# Re: What does the slope of the 50 % line mean?

You read the solid line in panel (b) as the dispersion of a wave with a fixed speed: 2 µm times 12 GHz gives 24 km/s, so a 1 µm field should cross over at 24 GHz. The line belongs to diffusion, and the 1 µm crossover is at about 48 GHz.

You can test this without any theory. Multiply wavelength by frequency where the solid line meets the 8 µm row, then where it meets the 0.5 µm row. A fixed speed would give the same product twice. Now repeat with wavelength squared times frequency.

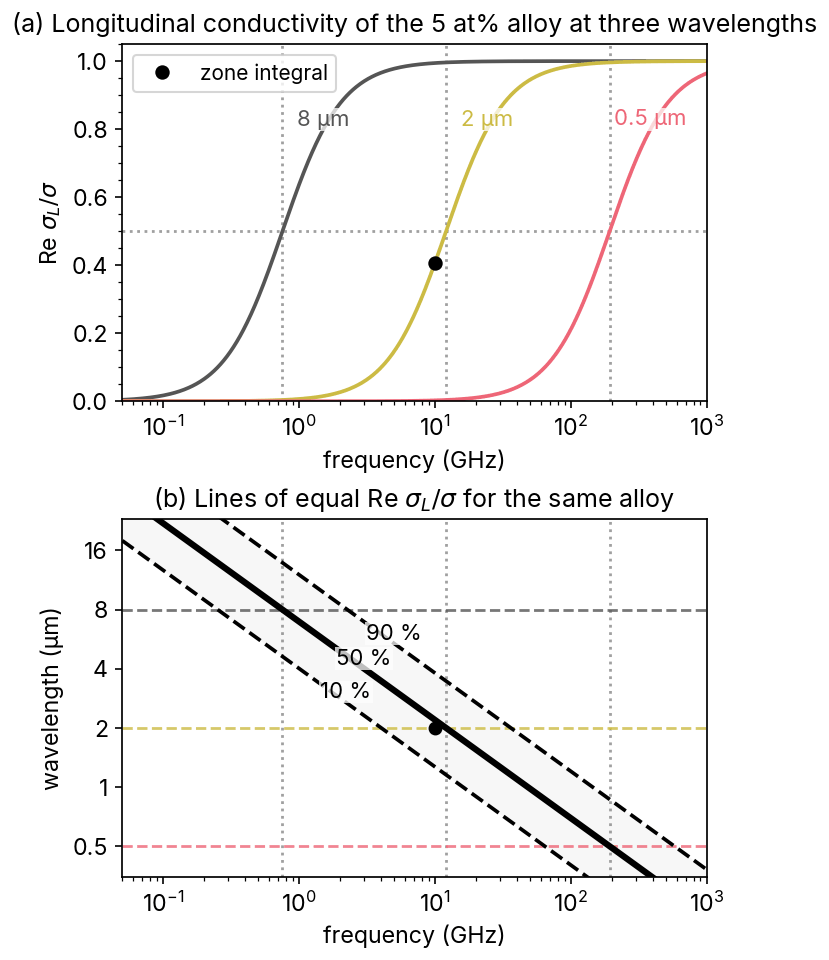

The second product is the one that holds. The curves follow

$$\frac{\mathrm{Re}\,\sigma_L}{\sigma}=\frac{\omega^2}{\omega^2+(Dq^2)^2},\qquad f_{1/2}=\frac{2\pi D}{\lambda^2},$$

where $\sigma_L$ is the longitudinal conductivity, $\sigma$ its uniform low-frequency value, $\omega=2\pi f$, $q=2\pi/\lambda$ and $D$ is the electron diffusion constant. In a slowly varying longitudinal field, electrons pile up, and their diffusion back cancels the drift. Above $f_{1/2}$ the field reverses before that backflow can build up.

Your 2 µm crossing therefore measures a diffusion constant:

$$D\approx\frac{(12\times10^{9}\ \mathrm{s^{-1}})(2\times10^{-6}\ \mathrm{m})^2}{2\pi}\approx 76\ \mathrm{cm^2/s}.$$

The shaded band carries the same exponent. The 10 % and 90 % lines lie at $f_{1/2}/3$ and $3f_{1/2}$, so the band spans a factor of 9 along any row. Measure it vertically at 10 GHz and you will find the square root of that.

**A new case: double the solute**

Take the alloy to 10 at%. The calculation treats random on-site energies in the Born approximation, with ladder diagrams, for a half-filled simple-cubic band (a model, not copper's real band). The scattering rate then scales as $c(1-c)$, with $c$ the solute fraction. If the density of states at the Fermi level barely changes, $D$ and $\sigma$ both fall by

$$\frac{0.10\times0.90}{0.05\times0.95}\approx1.9.$$

All three lines in (b) move left by this factor. What happens at 0.5 µm and 100 GHz?

1. Read the present ratio from the salmon curve in (a).
2. Its crossover, now near 190 GHz, moves to about 100 GHz. The new ratio is therefore about 0.5.
3. Convert to absolute conductivity. In units of the old $\sigma$, the new value is $0.5/1.9\approx0.26$.

Compare that with your reading from step 1. The dirtier alloy has the *larger* real longitudinal conductivity here, by roughly a fifth to a quarter, although its uniform conductivity has dropped by almost half.

The general rule follows from $\sigma\propto D$:

$$\mathrm{Re}\,\sigma_L\propto\frac{D\,\omega^2}{\omega^2+D^2q^4}.$$

At fixed frequency and wavelength this is largest when $Dq^2=\omega$, which is the solid line. If your working point lies to the left of that line, a little more solute raises the absolute value, because the ratio $\mathrm{Re}\,\sigma_L/\sigma$ gains more than $\sigma$ loses. Far to the left the ratio goes as $1/D^2$ and $\sigma$ as $D$, so their product goes as $1/D$. To the right of the line, the ratio has too little left to gain, and more solute lowers the value. In the example, doubling the solute brings the line almost exactly onto the working point, so going further would start to lose conductivity again.

Two cautions if you use this elsewhere. $\sigma_L$ is the response to the total field, screening included, not to an externally applied one. And the $\lambda^{-2}$ law needs $q\ell\ll1$, where $\ell\approx21$ nm is the mean free path in the 5 at% alloy. At 0.5 µm, $(q\ell)^2$ is about 0.07, so expect corrections of several percent; by $\lambda=2\pi\ell\approx0.13$ µm the diffusive law can no longer be trusted. The black dot, a direct Brillouin-zone integration at 2 µm, sits on the curve because $q\ell$ is still small there.